\section*{Comments on the statement}

\paragraph{``Overlay from two pads.''}
A resist grating lies above a grating etched into silicon. Both have pitch $P=600$ nm and lines along $y$. The shift $s$ is the $x$ position of an upper line centre minus that of the lower line centre beneath it. Two neighbouring pads have programmed shifts $+d$ and $-d$, with $d=20$ nm, and both carry the same unknown overlay error $e$. Their total shifts are therefore $e+d$ and $e-d$. If the asymmetries measured on them are
\begin{equation}
A_+=K(e+d),\qquad A_-=K(e-d),
\label{eq:model}
\end{equation}
with one unknown constant $K\neq0$ and $d\neq0$, then
\begin{equation}
e=d\,\frac{A_++A_-}{A_+-A_-}.
\label{eq:result}
\end{equation}

\paragraph{``Asymmetry.''}
Light of vacuum wavelength $\lambda$ falls along the surface normal, from vacuum, with its electric field along the lines. By the grating equation the first diffraction orders leave at angles with $\sin\theta=\pm\lambda/P$. For $\lambda=500$ nm these angles are real, with $|\theta|=56.4$ degrees. Order $+1$ is the one whose wave vector has the $x$ component $+2\pi/P$. With $I_{\pm1}$ the powers of the two orders divided by the incident power,
\begin{equation}
A(s)=I_{+1}(s)-I_{-1}(s).
\label{eq:asym}
\end{equation}
Exchanging the names of the orders reverses the sign of $A_+$, $A_-$ and $K$ together, and leaves \eqref{eq:result} unchanged. Reversing the $x$ axis, by contrast, reverses $e$ and exchanges the labels of the two pads.

\section*{First derivation: mirror symmetry and a straight line}

\paragraph{``The asymmetry vanishes at zero shift.''}
Let each grating be mirror symmetric about its own line centres, and let all materials be isotropic. Reflect the whole arrangement in the plane $x=0$, placed through a lower line centre. The incident wave is unchanged, because it travels along the normal and its field points along $y$. The lower grating is unchanged too. The upper grating, displaced by $s$ before the reflection, is displaced by $-s$ after it. The reflection also exchanges the directions of the two first orders. Maxwell's equations in such media keep their form under reflection, so
\begin{equation}
I_{-1}(s)=I_{+1}(-s).
\label{eq:mirror}
\end{equation}
Insertion into \eqref{eq:asym} gives
\begin{equation}
A(s)=I_{+1}(s)-I_{+1}(-s),\qquad A(-s)=-A(s).
\label{eq:odd}
\end{equation}
An odd function vanishes at the origin, hence $A(0)=0$.

\paragraph{``Proportional to the shift.''}
If $I_{+1}$ is differentiable at $s=0$, then \eqref{eq:odd} yields
\begin{equation}
A(s)=Ks+o(s),\qquad K=A'(0)=2I_{+1}'(0).
\label{eq:slope}
\end{equation}
The constant $K$ is thus twice the rate at which one order brightens with shift.  Two pads that differ in nothing but their programmed shift share the function $A(s)$, and therefore share $K$. Keeping the linear term at $s=e+d$ and at $s=e-d$ gives \eqref{eq:model}.

\paragraph{``Solving for the overlay.''}
There are two unknowns, $e$ and $K$, and they enter as a product. The sum and the difference of the readings separate them:
\begin{equation}
A_++A_-=2Ke,\qquad A_+-A_-=2Kd.
\label{eq:sumdiff}
\end{equation}
The second expression is nonzero because $K\neq0$ and $d\neq0$. Division of the first by the second cancels the common factor, and multiplication by $d$ gives \eqref{eq:result}. The difference also returns the constant that was eliminated,
\begin{equation}
K=\frac{1}{2}\,\frac{A_+-A_-}{d}.
\label{eq:K}
\end{equation}

\paragraph{``Independent of $K$.''}
Take the made-up readings $A_+=0.050$ and $A_-=-0.030$. Equation \eqref{eq:result} gives $e=5$ nm, and \eqref{eq:K} gives $K=2$ per micrometre. If both readings are multiplied by the same nonzero factor, $K$ is multiplied by it and $e$ stays the same. A negative factor is included, so the sign of $K$ need not be known.

\paragraph{``Normalised asymmetry.''}
Some definitions divide $A$ by the sum $S(s)=I_{+1}(s)+I_{-1}(s)$. By \eqref{eq:mirror} this sum is even in $s$. If it is continuous and nonzero at the origin, then
\begin{equation}
\frac{A(s)}{S(s)}=\frac{K}{S(0)}\,s+o(s).
\label{eq:norm}
\end{equation}
The slope is new, but it is again common to both pads. In the linear regime \eqref{eq:result} therefore holds for the normalised readings as well.

\paragraph{``Small shifts.''}
A displacement of the upper grating by one pitch restores the target, so $A(s+P)=A(s)$. Combined with oddness, this gives $A(P/2)=A(-P/2)=-A(P/2)$, hence $A(P/2)=0$. A straight line with $K\neq0$ therefore cannot represent $A$ out to $s=P/2=300$ nm. If $A$ is smooth, oddness excludes a quadratic term, and the next term is cubic. Write $A(s)=K(s+\kappa s^3)$ and let $e_{\rm lin}$ denote the right-hand side of \eqref{eq:result}. Then
\begin{equation}
e_{\rm lin}=d\,\frac{e+\kappa(e^3+3ed^2)}{d+\kappa(d^3+3e^2d)}
=e+2\kappa e(d^2-e^2)+O(\kappa^2).
\label{eq:cubic}
\end{equation}
The first-order change vanishes at $e=0$ and at $e=\pm d$.

\section*{Second derivation: interference of two diffracted waves}

\paragraph{``A displaced grating changes a phase.''}
Let $q=2\pi/P$, and let a periodic profile $f(x)$ have the Fourier coefficients
\begin{equation}
f_m=\frac1P\int_0^P f(x)\,e^{-imqx}\,dx .
\label{eq:fourier}
\end{equation}
For the displaced profile $f(x-s)$, the substitution $x=x'+s$ produces the coefficient $e^{-imqs}f_m$. The interval of integration moves by $s$ as well, which does not matter for a periodic integrand. A displacement thus leaves the modulus of each coefficient alone and turns its phase by $-mqs$. The zeroth coefficient does not change.

\paragraph{``Two waves in each order.''}
Suppose that first-order light has been diffracted once, at either the lower or the upper grating, and has passed the other grating in its zeroth order. Let $B$ and $T$ be the complex amplitudes of these two waves at $s=0$, scaled so that squared moduli are powers divided by the incident power. Mirror symmetry of each grating makes $B$ the same for both first orders, and likewise $T$. With the lower grating at rest and the upper one displaced by $s$, the total amplitude in order $m=\pm1$ is
\begin{equation}
E_m=B+T\,e^{-imqs}.
\label{eq:field}
\end{equation}
Let $\varphi=\arg T-\arg B$. The power is
\begin{equation}
I_m=|B|^2+|T|^2+2|B||T|\cos(\varphi-mqs).
\label{eq:power}
\end{equation}

\paragraph{``The difference is a sine.''}
Subtraction removes the first two terms of \eqref{eq:power}. The identity $\cos(\varphi-u)-\cos(\varphi+u)=2\sin\varphi\sin u$ then gives
\begin{equation}
A(s)=C\sin(qs),\qquad C=4|B||T|\sin\varphi .
\label{eq:sine}
\end{equation}
The factor $\sin\varphi$ shows that two waves in phase, or in antiphase, give no asymmetry at any shift. Such a target has $C=0$ and carries no overlay information in $A$. From here on $C\neq0$.

\paragraph{``Eliminating the amplitude without a linear expansion.''}
The readings are $A_+=C\sin(qe+qd)$ and $A_-=C\sin(qe-qd)$. Cross-multiplication removes $C$:
\begin{equation}
A_+\sin(qe-qd)=A_-\sin(qe+qd).
\label{eq:crossmult}
\end{equation}
Expand both sines and collect the terms:
\begin{equation}
(A_+-A_-)\sin(qe)\cos(qd)=(A_++A_-)\cos(qe)\sin(qd).
\label{eq:collect}
\end{equation}
Let $|e|<P/4$ and $0<d<P/4$. Then $\cos(qe)$ and $\cos(qd)$ are positive, and $A_+-A_-=2C\cos(qe)\sin(qd)$ is nonzero. Division is allowed, with the result
\begin{equation}
\tan(qe)=\rho\tan(qd),\qquad
\rho=\frac{A_++A_-}{A_+-A_-}.
\label{eq:tan}
\end{equation}
In the stated range of $e$ the tangent has a single inverse, so
\begin{equation}
e=\frac1q\arctan\bigl[\rho\tan(qd)\bigr].
\label{eq:arctan}
\end{equation}

\paragraph{``The linear formula as a limit.''}
Put $\vartheta=qd$ and hold the ratio $\rho$ fixed. Near $\vartheta=0$, $\tan\vartheta=\vartheta+O(\vartheta^3)$ and $\arctan v=v+O(v^3)$. Hence
\begin{equation}
\frac ed=\frac{\arctan(\rho\tan\vartheta)}{\vartheta}
\longrightarrow\rho\qquad(\vartheta\to0),
\label{eq:limit}
\end{equation}
which is \eqref{eq:result}. In the same limit \eqref{eq:sine} becomes $A(s)=Cqs$, which identifies the constant of \eqref{eq:model} as $K=Cq$.

\paragraph{``How the two formulas differ.''}
Inserting sinusoidal readings into the linear formula gives, by \eqref{eq:tan},
\begin{equation}
e_{\rm lin}=d\,\frac{\tan(qe)}{\tan(qd)}
=e+\frac{q^2}{3}\,e(e^2-d^2)+O(q^4).
\label{eq:bias}
\end{equation}
The sine has $\kappa=-q^2/6$, and with this value \eqref{eq:cubic} gives the same leading correction. The sign of the full difference follows from
\begin{equation}
\frac{d}{dx}\frac{\tan x}{x}=\frac{x-\sin x\cos x}{x^2\cos^2x}>0
\qquad(0<x<\pi/2),
\label{eq:monotone}
\end{equation}
where the inequality holds because $\sin x\cos x=\tfrac12\sin 2x<x$. In the derivative symbol $d$ is the differential, not the programmed shift. For sinusoidal readings the linear formula therefore gives too small a modulus when $0<|e|<d$, the correct value when $|e|=d$ or $e=0$, and too large a modulus when $d<|e|<P/4$.

The overlay error $e$ is varied in the figure, which shows the full difference $e_{\rm lin}-e$ for sinusoidal readings at fixed $P=600$ nm and $d=20$ nm. The curve crosses zero at $e=0$ and at $e=\pm d$. Between these crossings its sign is opposite to that of $e$, and beyond $\pm d$ it has the sign of $e$ and grows steeply in size.

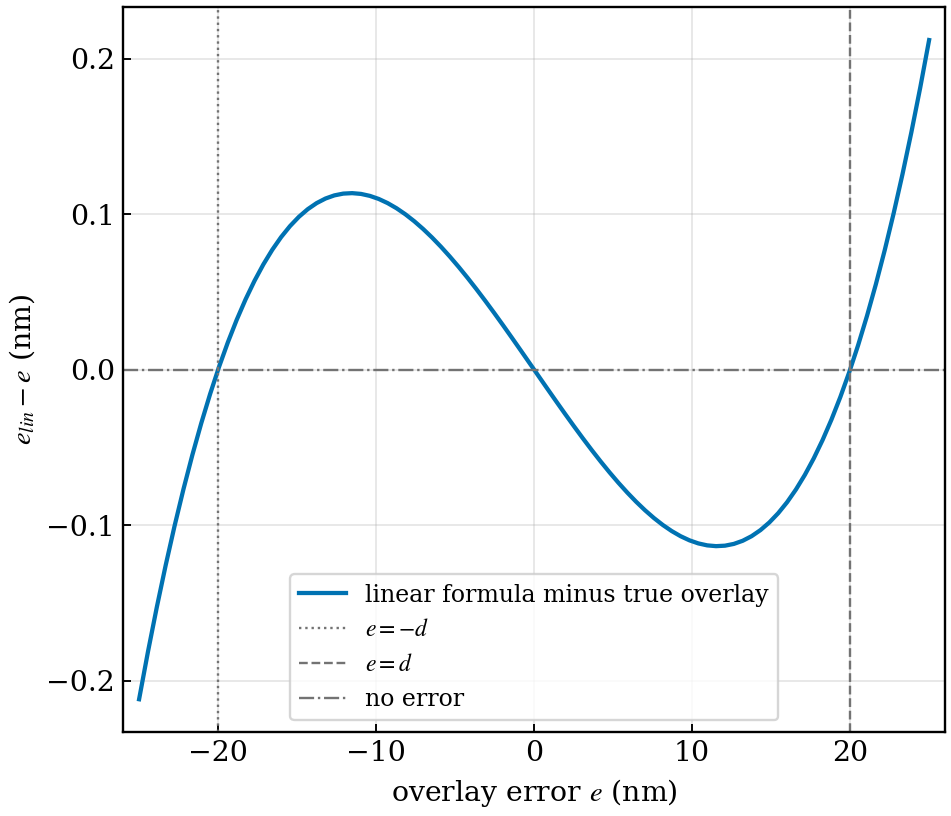

For the readings used above, \eqref{eq:arctan} gives $e=5.070$ nm, whereas the linear formula gives $5.000$ nm. The difference, linear minus sinusoidal, is $-0.0696$ nm. The leading correction in \eqref{eq:bias}, evaluated at the sinusoidal result, is $-0.0694$ nm.

\section*{What each route assumes}

\paragraph{``The first route.''}
The pads are treated as unlimited periodic gratings of isotropic materials, each grating mirror symmetric about its line centres, under normal incidence with the field along the lines. The power of an order is differentiable in the shift. At both total shifts, $e+d$ and $e-d$, the asymmetry is replaced by its linear term, whose slope is nonzero. The number of times that light is diffracted between the gratings is left open, since \eqref{eq:mirror} concerns the complete field.

\paragraph{``The second route.''}
The geometry and the mirror symmetry are the same. In addition, the first-order field consists of the two singly diffracted waves in \eqref{eq:field}. The route further requires $|e|<P/4$, $0<d<P/4$ and $\sin\varphi\neq0$, with $B$ and $T$ nonzero. Small shifts enter at the last step, \eqref{eq:limit}. The price of the explicit sine is the restriction to two waves; the gain is the finite-shift formula \eqref{eq:arctan}.

\paragraph{``The same $K$ on both pads.''}
Both routes need a common response. To see what this premise carries, let the slopes on the pads be $K(1+g)$ and $K(1-g)$. The linear formula then returns
\begin{equation}
e_{\rm lin}=d\,\frac{e+gd}{d+ge}.
\label{eq:gain}
\end{equation}
For perfect alignment, $e=0$, it reports $gd$. An assumed imbalance $g=0.01$ produces a false overlay of $0.200$ nm. A common change of $K$ cancels; a difference between the pads does not.

\paragraph{``No offset.''}
Both routes use mirror symmetry to obtain $A(0)=0$. If a constant $a$ is added to both readings, the difference in \eqref{eq:sumdiff} is unchanged and the sum grows by twice $a$. Therefore
\begin{equation}
e_{\rm lin}=e+\frac{a}{K}.
\label{eq:offset}
\end{equation}
With an assumed offset $a=0.001$ and the slope found from the readings above, the false contribution is $0.500$ nm. Two pads cannot reveal it: the pair $(e,a)$ and the pair $(e+a/K,0)$ give identical readings.

\paragraph{``Known programmed shifts.''}
Both routes take $d$ as known and equal in size on the two pads. At a fixed ratio of readings, \eqref{eq:result} is proportional to $d$, so a relative error in this common size passes unchanged into $e$.